# Gerade–ungerade mixing and electron localisation in HD⁺

**Question.** Starting from the Hamiltonian of a proton, a deuteron and an electron, identify the term that mixes the $1s\sigma_g$ and $2p\sigma_u$ states. Derive the two resulting potential curves at large internuclear distance and find where the electron localises. Evaluate the results for the threshold of the charge transfer

$$\mathrm{H^+ + D}(1s)\;\longrightarrow\;\mathrm{H}(1s)+\mathrm{D^+}.$$

## Premises and conventions

Atomic units are used: lengths are in bohr ($a_0$), energies in hartree ($E_h$), and the nuclear masses $M_p$ and $M_d$ in units of the electron mass $m$. The letter $e$ is the base of natural logarithms, and $R$ is the internuclear distance.

- **P1.** The three particles are non-relativistic point charges with Coulomb interactions. Spin and external fields are left out.
- **P2.** The electronic motion is restricted to the two lowest clamped-nuclei states, $1s\sigma_g$ and $2p\sigma_u$.
- **P3.** The nuclei are far apart, $R\gg1$, and the splitting of these two states is taken to leading order in $1/R$.
- **P4.** Electronic matrix elements that carry a factor $1/M_p$ or $1/M_d$ are replaced by their limits for $R\to\infty$. No assumption is made about their size relative to the splitting.

Brackets $\langle\cdot|\cdot\rangle$ denote integration over the electron coordinate at fixed nuclei. All gradients refer to axes of fixed orientation in space.

## Step 1. Separate the centre of mass

Let the particles be at $\mathbf R_p$, $\mathbf R_d$ and $\mathbf r_e$, and let $r_p$ and $r_d$ be the distances of the electron from the two nuclei. By P1,

$$H_{\rm tot}=-\frac{\nabla_p^2}{2M_p}-\frac{\nabla_d^2}{2M_d}-\frac{\nabla_e^2}{2}-\frac1{r_p}-\frac1{r_d}+\frac1R .$$

With the total mass $M=M_p+M_d+1$, introduce

$$\mathbf X=\frac{M_p\mathbf R_p+M_d\mathbf R_d+\mathbf r_e}{M},\qquad \mathbf R=\mathbf R_d-\mathbf R_p,\qquad \mathbf r=\mathbf r_e-\frac{\mathbf R_p+\mathbf R_d}{2}.$$

The electron is thus measured from the geometric midpoint of the nuclei. The proton lies at $-\mathbf R/2$ and the deuteron at $+\mathbf R/2$, so that $r_p=|\mathbf r+\mathbf R/2|$ and $r_d=|\mathbf r-\mathbf R/2|$. In these coordinates the potential energy contains no mass.

The chain rule gives

$$\nabla_p=\frac{M_p}{M}\nabla_X-\nabla_R-\tfrac12\nabla_r,\qquad \nabla_d=\frac{M_d}{M}\nabla_X+\nabla_R-\tfrac12\nabla_r,\qquad \nabla_e=\frac1M\nabla_X+\nabla_r .$$

Square each expression, divide by the corresponding mass and add. The terms linear in $\nabla_X$ are proportional to

$$\left(-\nabla_R-\tfrac12\nabla_r\right)+\left(\nabla_R-\tfrac12\nabla_r\right)+\nabla_r=0 .$$

The centre of mass therefore moves freely, with kinetic energy $-\nabla_X^2/2M$, and is removed. The internal kinetic energy is

$$T=-\frac{\left(\nabla_R+\tfrac12\nabla_r\right)^2}{2M_p}-\frac{\left(\nabla_R-\tfrac12\nabla_r\right)^2}{2M_d}-\frac{\nabla_r^2}{2}.$$

The cross terms of the two squares have opposite signs and different masses. Define

$$\frac1\mu=\frac1{M_p}+\frac1{M_d},\qquad \lambda=\frac1{M_p}-\frac1{M_d}>0 .$$

Expanding the squares gives the internal Hamiltonian

$$H=h-\frac1{2\mu}\left(\nabla_R^2+\tfrac14\nabla_r^2\right)+H',\tag{1}$$

where

$$h=-\tfrac12\nabla_r^2-\frac1{r_p}-\frac1{r_d}+\frac1R,\qquad H'=-\frac\lambda2\,\nabla_R\cdot\nabla_r .\tag{2}$$

## Step 2. Identify the term that breaks the symmetry

Electronic inversion is the operation $\mathbf r\to-\mathbf r$ at fixed $\mathbf R$. It exchanges $r_p$ and $r_d$, so it leaves the clamped-nuclei Hamiltonian $h$ unchanged. The eigenfunctions of $h$ can therefore be classified as even (gerade, $g$) or odd (ungerade, $u$).

The operators $\nabla_R$, $\nabla_R^2$ and $\nabla_r^2$ are also unchanged by this inversion, whereas $\nabla_r$ changes sign. Hence $H'$ is odd, and the rest of (1) is even. It follows that $H'$ has no matrix element between two states of the same parity, and that it is the term that connects $g$ with $u$. For equal nuclear masses $\lambda=0$ and the connection disappears.

Write the two states of P2 as

$$h\varphi_g=E_g\varphi_g,\qquad h\varphi_u=E_u\varphi_u,\qquad \Delta(R)=E_u-E_g .$$

Both functions are taken real, normalised and positive on the proton's side of the midplane. Their orthonormal combinations

$$a=\frac{\varphi_g+\varphi_u}{\sqrt2},\qquad b=\frac{\varphi_g-\varphi_u}{\sqrt2}\tag{3}$$

are mirror images of each other. As $R\to\infty$ the field of the distant nucleus vanishes across each atom, and they become $1s$ orbitals on the proton and on the deuteron:

$$a\to\phi(\mathbf r+\mathbf R/2),\qquad b\to\phi(\mathbf r-\mathbf R/2),\qquad \phi(\mathbf s)=\frac{e^{-s}}{\sqrt\pi}.\tag{4}$$

## Step 3. Project on the two states

By P2 the internal wave function is

$$\Psi=\chi_g(\mathbf R)\,\varphi_g+\chi_u(\mathbf R)\,\varphi_u .$$

Insert it in $H\Psi=\mathcal E\Psi$, multiply by $\varphi_g$ or $\varphi_u$, and integrate over $\mathbf r$.

**Even part of the Hamiltonian.** The product rule gives

$$\nabla_R^2(\chi_j\varphi_j)=\varphi_j\nabla_R^2\chi_j+2\,\nabla_R\chi_j\cdot\nabla_R\varphi_j+\chi_j\nabla_R^2\varphi_j .$$

The middle term drops out on projection. For $i=j$, $\langle\varphi_i|\nabla_R\varphi_i\rangle=\tfrac12\nabla_R\langle\varphi_i|\varphi_i\rangle=0$, because the functions are real and normalised. For $i\ne j$, $\langle\varphi_i|\nabla_R\varphi_j\rangle=0$ by parity. Parity also removes the off-diagonal elements of $\nabla_R^2$ and $\nabla_r^2$. What remains is the nuclear kinetic energy, the energy $E_i$ and the diagonal adiabatic correction

$$A_i=-\frac1{2\mu}\left\langle\varphi_i\middle|\left(\nabla_R^2+\tfrac14\nabla_r^2\right)\varphi_i\right\rangle,\qquad i=g,u.\tag{5}$$

**Odd part.** Since $\chi_j$ does not depend on $\mathbf r$,

$$H'(\chi_j\varphi_j)=-\frac\lambda2\left[\nabla_r\varphi_j\cdot\nabla_R\chi_j+\chi_j\,\nabla_R\cdot\nabla_r\varphi_j\right].$$

Define

$$\mathbf P=\langle\varphi_g|\nabla_r\varphi_u\rangle,\qquad Q=\tfrac12\left[\langle\varphi_g|\nabla_R\cdot\nabla_r\varphi_u\rangle+\langle\varphi_u|\nabla_R\cdot\nabla_r\varphi_g\rangle\right].\tag{6}$$

Integration by parts in $\mathbf r$ shows that $\langle\varphi_u|\nabla_r\varphi_g\rangle=-\mathbf P$. Differentiating $\mathbf P$ and integrating one of the two terms by parts gives

$$\nabla_R\cdot\mathbf P=\langle\varphi_g|\nabla_R\cdot\nabla_r\varphi_u\rangle-\langle\varphi_u|\nabla_R\cdot\nabla_r\varphi_g\rangle .$$

The two brackets on the right are therefore $Q+\tfrac12\nabla_R\cdot\mathbf P$ and $Q-\tfrac12\nabla_R\cdot\mathbf P$. The off-diagonal operators acting on the nuclear functions become

$$H'_{gu}=-\frac\lambda2\left[Q+\mathbf P\cdot\nabla_R+\tfrac12(\nabla_R\cdot\mathbf P)\right],\qquad H'_{ug}=-\frac\lambda2\left[Q-\mathbf P\cdot\nabla_R-\tfrac12(\nabla_R\cdot\mathbf P)\right].\tag{7}$$

They are adjoints of each other, so the projected Hamiltonian is Hermitian. The coupled equations are

$$\begin{aligned}\left[-\frac{\nabla_R^2}{2\mu}+E_g+A_g-\mathcal E\right]\chi_g+H'_{gu}\chi_u&=0,\\ \left[-\frac{\nabla_R^2}{2\mu}+E_u+A_u-\mathcal E\right]\chi_u+H'_{ug}\chi_g&=0.\end{aligned}\tag{8}$$

Up to this point P1 and P2 have been used. The next two steps evaluate $\Delta$, $\mathbf P$, $Q$ and $A_i$ at large $R$.

## Step 4. Find the clamped-nuclei splitting

**Reduction to a surface integral.** Take the $z$ axis along $\mathbf R$, so that the proton lies in the half-space $z<0$. Multiply the eigenvalue equation of $\varphi_u$ by $\varphi_g$, that of $\varphi_g$ by $\varphi_u$, and subtract. The potential cancels:

$$\Delta\,\varphi_g\varphi_u=-\tfrac12\nabla_r\cdot\left(\varphi_g\nabla_r\varphi_u-\varphi_u\nabla_r\varphi_g\right).$$

Integrate over $z<0$ and apply the divergence theorem. The outward normal on the midplane $z=0$ points along $+z$, and $\varphi_u$ vanishes there, so

$$\Delta\int_{z<0}\varphi_g\varphi_u\,d^3r=-\frac12\int_{z=0}\varphi_g\,\partial_z\varphi_u\,dS .$$

By (3) and (4), the volume integral is $\tfrac12\int_{z<0}(a^2-b^2)\,d^3r\to\tfrac12$. Mirror symmetry gives $b=a$ and $\partial_zb=-\partial_za$ on the midplane, so that $\varphi_g=\sqrt2\,a$ and $\partial_z\varphi_u=\sqrt2\,\partial_za$ there. Thus

$$\Delta=-2\int_{z=0}a\,\partial_za\,dS .\tag{9}$$

The integrand involves the tail of $a$ at distances of at least $R/2$ from the proton. Hence $\Delta$ is exponentially small, and the tail must be found in the field of both nuclei.

**The tail of the orbital.** From (3),

$$ha=\tfrac12(E_g+E_u)\,a-\tfrac12\Delta\,b .$$

For $z\le0$ both $\varphi_g$ and $\varphi_u$ are non-negative, so $|b|\le a$ and the last term is exponentially small compared with $a$.

The atom on the proton is perturbed by $1/R-1/r_d$. By the shell theorem the mean of this perturbation over the spherical $1s$ density is exponentially small. Its leading multipole, the dipole term of order $R^{-2}$, shifts the energy in second order. Therefore $\tfrac12(E_g+E_u)=-\tfrac12+O(R^{-4})$, and to order $1/R$ the tail obeys $(h+\tfrac12)a=0$.

Put $a=\pi^{-1/2}e^{-r_p}f$. Since $e^{-r_p}$ solves the one-centre problem with energy $-\tfrac12$, the equation for $f$ is

$$-\tfrac12\nabla_r^2f+\frac{\partial f}{\partial r_p}+\left(\frac1R-\frac1{r_d}\right)f=0,$$

where the derivative is taken along a ray from the proton. In the half-space $z\le0$ the coefficient of $f$ is of order $1/R$ and varies on the scale $R$. The function $f$ then varies on the same scale, and $\nabla_r^2f$ is of order $R^{-2}$. It is dropped under P3.

At a distance $\rho$ from the axis in the midplane, $r_p^2=R^2/4+\rho^2$, and the factor $e^{-2r_p}$ confines the integral (9) to $\rho$ of order $\sqrt R$. Along the rays that reach this region, $r_d=R-r_p$ up to a relative correction of order $1/R$. Hence

$$\frac{d\ln f}{dr_p}=\frac1{R-r_p}-\frac1R .$$

Equation (4) requires $f=1$ at the proton, so

$$f=\frac{R}{R-r_p}\,e^{-r_p/R},\qquad f\big|_{r_p=R/2}=2e^{-1/2}.$$

**The integral.** On the midplane $dS=2\pi\rho\,d\rho=2\pi r_p\,dr_p$ and $\partial r_p/\partial z=R/2r_p$. To leading order $f^2=4/e$ and $\partial_za=-(R/2r_p)\,a$, because the derivative of $f$ is smaller by a factor of order $1/R$. Equation (9) becomes

$$\Delta=2\cdot\frac4e\cdot\frac1\pi\int_{R/2}^\infty\frac{R}{2r_p}\,e^{-2r_p}\,2\pi r_p\,dr_p=\frac{8R}{e}\cdot\frac{e^{-R}}2,$$

that is,

$$\Delta(R)=\frac4e\,R\,e^{-R}.\tag{10}$$

The splitting is positive, so the gerade state is the lower one.

## Step 5. Evaluate the mass-dependent elements

**The vector $\mathbf P$.** Take the $g$–$u$ matrix element of the commutator $[h,\mathbf r]=-\nabla_r$. This gives

$$\mathbf P=\Delta\,\langle\varphi_g|\mathbf r\,\varphi_u\rangle=\frac\Delta2\left[\langle a|\mathbf r\,a\rangle-\langle b|\mathbf r\,b\rangle\right]\simeq-\frac\Delta2\,\mathbf R,$$

where (4) places the centroids of $a$ and $b$ at $\mp\mathbf R/2$. By (10), $\mathbf P$ and its divergence vanish exponentially as $R\to\infty$. Under P4 they drop out of (7).

**The scalar $Q$.** Substituting (3) in (6) cancels the terms that mix $a$ and $b$:

$$Q=\tfrac12\left[\langle a|\nabla_R\cdot\nabla_r\,a\rangle-\langle b|\nabla_R\cdot\nabla_r\,b\rangle\right].$$

In the limit (4), $a$ depends on $\mathbf r+\mathbf R/2$ and $b$ on $\mathbf r-\mathbf R/2$. Therefore

$$\nabla_Ra=+\tfrac12\nabla_ra,\qquad \nabla_Rb=-\tfrac12\nabla_rb.\tag{11}$$

Both brackets reduce to one atomic integral. Since $\nabla^2\phi=(1-2/s)\phi$,

$$\langle\phi|\nabla^2\phi\rangle=4\int_0^\infty(s^2-2s)\,e^{-2s}\,ds=4\left(\frac14-\frac12\right)=-1 .$$

The bracket for $a$ is $-\tfrac12$ and that for $b$ is $+\tfrac12$, so $Q=-\tfrac12$. Equation (7) then gives

$$H'_{gu}=H'_{ug}=\frac\lambda4=\frac\delta2,\qquad \delta\equiv\frac12\left(\frac1{M_p}-\frac1{M_d}\right).\tag{12}$$

The coupling tends to a non-zero constant, whereas the splitting (10) tends to zero.

**The diagonal corrections.** By (11), $\nabla_R^2$ acts on $a$ and on $b$ as $\tfrac14\nabla_r^2$. Elements of $\nabla_r^2$ between $a$ and $b$ vanish as the atoms separate. Equation (5) therefore gives the same limit for both states:

$$A_g=A_u=-\frac1{2\mu}\left(\frac14+\frac14\right)(-1)=\frac1{4\mu}.\tag{13}$$

## Step 6. Diagonalise the potential matrix

Define the mean curve

$$\bar E(R)=\tfrac12(E_g+E_u)+\frac1{4\mu}.$$

With (12) and (13), the coupled equations (8) for the column $\boldsymbol\chi=(\chi_g,\chi_u)^T$ read

$$\left[-\frac{\nabla_R^2}{2\mu}+W(R)\right]\boldsymbol\chi=\mathcal E\boldsymbol\chi,\qquad W=\begin{pmatrix}\bar E-\Delta/2&\delta/2\\ \delta/2&\bar E+\Delta/2\end{pmatrix}.\tag{14}$$

The potential curves are the eigenvalues $E$ of $W$. The secular equation is

$$(\bar E-E)^2-\frac{\Delta^2}{4}-\frac{\delta^2}{4}=0 .$$

Its roots, with units restored in $\Delta$ and $\delta$, are

$$\boxed{E_\pm=\bar E\pm\tfrac12\sqrt{\Delta^2+\delta^2},\qquad \Delta=\frac4e\,\frac{R}{a_0}\,e^{-R/a_0}E_h,\qquad \delta=\frac m2\left(\frac1{M_p}-\frac1{M_d}\right)E_h .}\tag{15}$$

This result holds under P1–P4. The gap $E_+-E_-$ is at least $\delta$, so the two curves do not meet.

For $\delta<\Delta$ the square root can be expanded:

$$E_-=\bar E-\frac\Delta2-\frac{\delta^2}{4\Delta}+\dots$$

The last term is the second-order correction to an isolated gerade state, with coupling $\delta/2$ and energy denominator $\Delta$. The square root has branch points at $\delta/\Delta=\pm i$, so this series diverges for $\delta>\Delta$.

Step 6 is illustrated by the curves $E_\pm$ of (15), drawn relative to $\bar E$ for the proton and deuteron masses, for which $\delta$ is 29.87 cm⁻¹, together with the unmixed energies $\pm\Delta/2$. The two pairs nearly coincide where $\Delta\gg\delta$ and part around the marked distance of 11.8 bohr, where $\Delta=\delta$. Beyond it the unmixed energies merge, whereas $E_+$ and $E_-$ level off and remain separated by $\delta$.

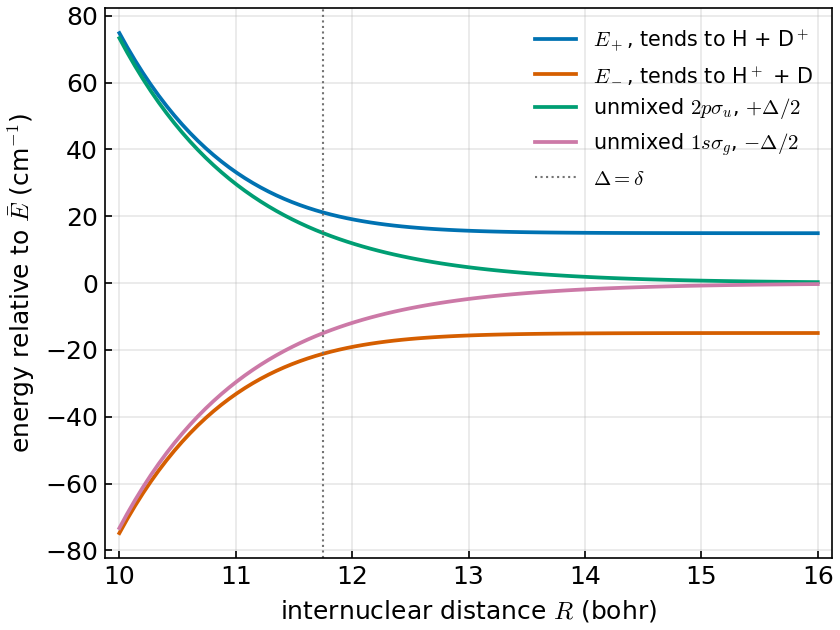

## Step 7. Locate the electron

Introduce the mixing angle $\theta$, with $0<\theta<\pi/4$, by

$$\cos2\theta=\frac{\Delta}{\sqrt{\Delta^2+\delta^2}},\qquad \sin2\theta=\frac{\delta}{\sqrt{\Delta^2+\delta^2}} .$$

Then

$$W-\bar E=\frac{\sqrt{\Delta^2+\delta^2}}{2}\begin{pmatrix}-\cos2\theta&\sin2\theta\\ \sin2\theta&\cos2\theta\end{pmatrix}.$$

By the subtraction formulas for sine and cosine, the eigenvectors are $\mathbf v_-=(\cos\theta,-\sin\theta)^T$ and $\mathbf v_+=(\sin\theta,\cos\theta)^T$. With (3), the corresponding electronic states are

$$\psi_-=\frac{\cos\theta-\sin\theta}{\sqrt2}\,a+\frac{\cos\theta+\sin\theta}{\sqrt2}\,b,\qquad \psi_+=\frac{\cos\theta+\sin\theta}{\sqrt2}\,a-\frac{\cos\theta-\sin\theta}{\sqrt2}\,b .$$

The weight of the deuteron orbital $b$ in the lower state is

$$w=\frac{1+\sin2\theta}{2}=\frac12\left(1+\frac{\delta}{\sqrt{\Delta^2+\delta^2}}\right).\tag{16}$$

The upper state has the same weight $w$ on the proton orbital $a$. There are two limits.

- For $\Delta\gg\delta$, $\theta\to0$ and $w\to\tfrac12$. The states are $\varphi_g$ and $\varphi_u$, and the electron is shared equally.
- For $\Delta\ll\delta$, $\theta\to\pi/4$ and $w\to1$. The lower state is $b$, which describes $\mathrm{H^++D}$, and the upper state is $a$, which describes $\mathrm{H+D^+}$.

Define the localisation radius $R_c$ by $\Delta(R_c)=\delta$. In atomic units,

$$\frac4e\,R_c\,e^{-R_c}=\delta,\qquad R_c>1.\tag{17}$$

Since $d\Delta/dR=-(1-1/R)\Delta$ is negative for $R>1$, this root is unique, and $w$ rises monotonically with $R$. At $R_c$ the weight is $w=\tfrac12(1+1/\sqrt2)$. Solving (16) for $\Delta$ shows that a prescribed weight $w$ is reached where

$$\Delta(R)=\delta\,\frac{2\sqrt{w(1-w)}}{2w-1}.\tag{18}$$

## Step 8. Obtain the charge transfer threshold

**Coupling of the two curves.** Write $\boldsymbol\chi=\eta_-\mathbf v_-+\eta_+\mathbf v_+$ in (14), and use $\nabla_R\mathbf v_\pm=\pm(\nabla_R\theta)\,\mathbf v_\mp$. Projection on $\mathbf v_\pm$ gives

$$\left[-\frac{\nabla_R^2}{2\mu}+E_\pm+\frac{\theta'^2}{2\mu}-\mathcal E\right]\eta_\pm=\mp\frac1{2\mu}\left[2\,\nabla_R\theta\cdot\nabla_R+(\nabla_R^2\theta)\right]\eta_\mp ,$$

where $\theta'=d\theta/dR$. Differentiating $\tan2\theta=\delta/\Delta$ with (10) yields

$$\theta'=\frac12\left(1-\frac1R\right)\frac{\delta\,\Delta}{\Delta^2+\delta^2},\qquad \theta'(R_c)=\frac14\left(1-\frac1{R_c}\right).\tag{19}$$

The factor $\delta\Delta/(\Delta^2+\delta^2)$ is greatest at $\Delta=\delta$ and tends to zero in both limits of Step 7. The coupling that transfers the electron is therefore concentrated around $R_c$. At infinite separation the equations for $\eta_-$ and $\eta_+$ decouple, so these functions describe the entrance and exit channels.

**Dissociation limits.** As $R\to\infty$, $\Delta\to0$ and $\bar E\to-\tfrac12+1/4\mu$. Equation (15) gives

$$E_+(\infty)=-\frac12+\frac1{2M_p},\qquad E_-(\infty)=-\frac12+\frac1{2M_d}.$$

These limits can be checked against the two-body problem. An atom with nuclear mass $M_n$ has reduced mass $M_n/(M_n+1)$ and ground-state energy

$$-\frac{M_n}{2(M_n+1)}=-\frac12+\frac1{2M_n}+O(M_n^{-2}).$$

Thus $E_+(\infty)$ is the energy of H($1s$) and $E_-(\infty)$ that of D($1s$), to first order in the inverse masses. This confirms both the sign and the factor in (12). The difference of the unexpanded atomic energies, which rests on P1 alone, is

$$\delta_0=\frac12\left(\frac{M_d}{M_d+1}-\frac{M_p}{M_p+1}\right)=\frac{\delta}{(1+1/M_p)(1+1/M_d)}.\tag{20}$$

**Threshold.** Let $\varepsilon$ be the kinetic energy of relative motion of $\mathrm{H^+}$ and D($1s$) at infinite separation. By energy conservation the products H($1s$) and $\mathrm{D^+}$ separate with kinetic energy $\varepsilon-\delta_0$. The exit channel is therefore open for $\varepsilon>\delta_0$, and the gap $\delta$ of (15) is the first-order value of this threshold.

For a proton of kinetic energy $K$ incident on a deuterium atom at rest, the centre of mass carries $KM_p/M$, which leaves $\varepsilon=K(M_d+1)/M$. The threshold in that frame is

$$K_{\rm th}=\delta_0\,\frac{M_p+M_d+1}{M_d+1}.\tag{21}$$

## Numerical illustration: H⁺ + D at threshold

The deuteron mass is given as 2.013553 amu. With the proton and electron masses, $m/M_p$ is 5.4462 × 10⁻⁴ and $m/M_d$ is 2.7244 × 10⁻⁴. Equation (15) gives for $\delta$ the value 1.361 × 10⁻⁴ hartree, or 29.87 cm⁻¹ as a wavenumber.

The atomic threshold $\delta_0$ of (20) is 29.84 cm⁻¹. This is a collision energy of 3.70 meV, and $\delta_0/k_B$ is 42.9 K. By (21), a proton striking a deuterium atom at rest needs 5.55 meV to capture the electron.

Equations (10), (15) and (16) give the following values along the collision coordinate.

| $R$ (bohr) | $\Delta$ (cm⁻¹) | $E_+-E_-$ (cm⁻¹) | Weight $w$ on D in the lower state |
|---|---|---|---|
| 8 | 867 | 867 | 0.5172 |
| 10 | 147 | 150 | 0.5998 |
| 12 | 23.8 | 38.2 | 0.8910 |
| 14 | 3.76 | 30.1 | 0.9961 |
| 16 | 0.582 | 29.9 | 0.9999 |

The root $R_c$ of (17) is 11.8 bohr, or 0.622 nm. There the gap is $\sqrt2\,\delta$, equal to 42.2 cm⁻¹, the weight on the deuteron is 0.854, and the coupling $\theta'$ of (19) is 0.229 per bohr. By (18), the weight reaches 0.99 at 13.5 bohr.

In the lower state the electron is thus shared almost equally at 8 bohr and localises on the deuteron beyond about 12 bohr. A collision of $\mathrm{H^+}$ with D($1s$) enters on this lower curve, is coupled to the upper curve around $R_c$, and can leave as H($1s$) and $\mathrm{D^+}$ once the relative kinetic energy exceeds 3.70 meV.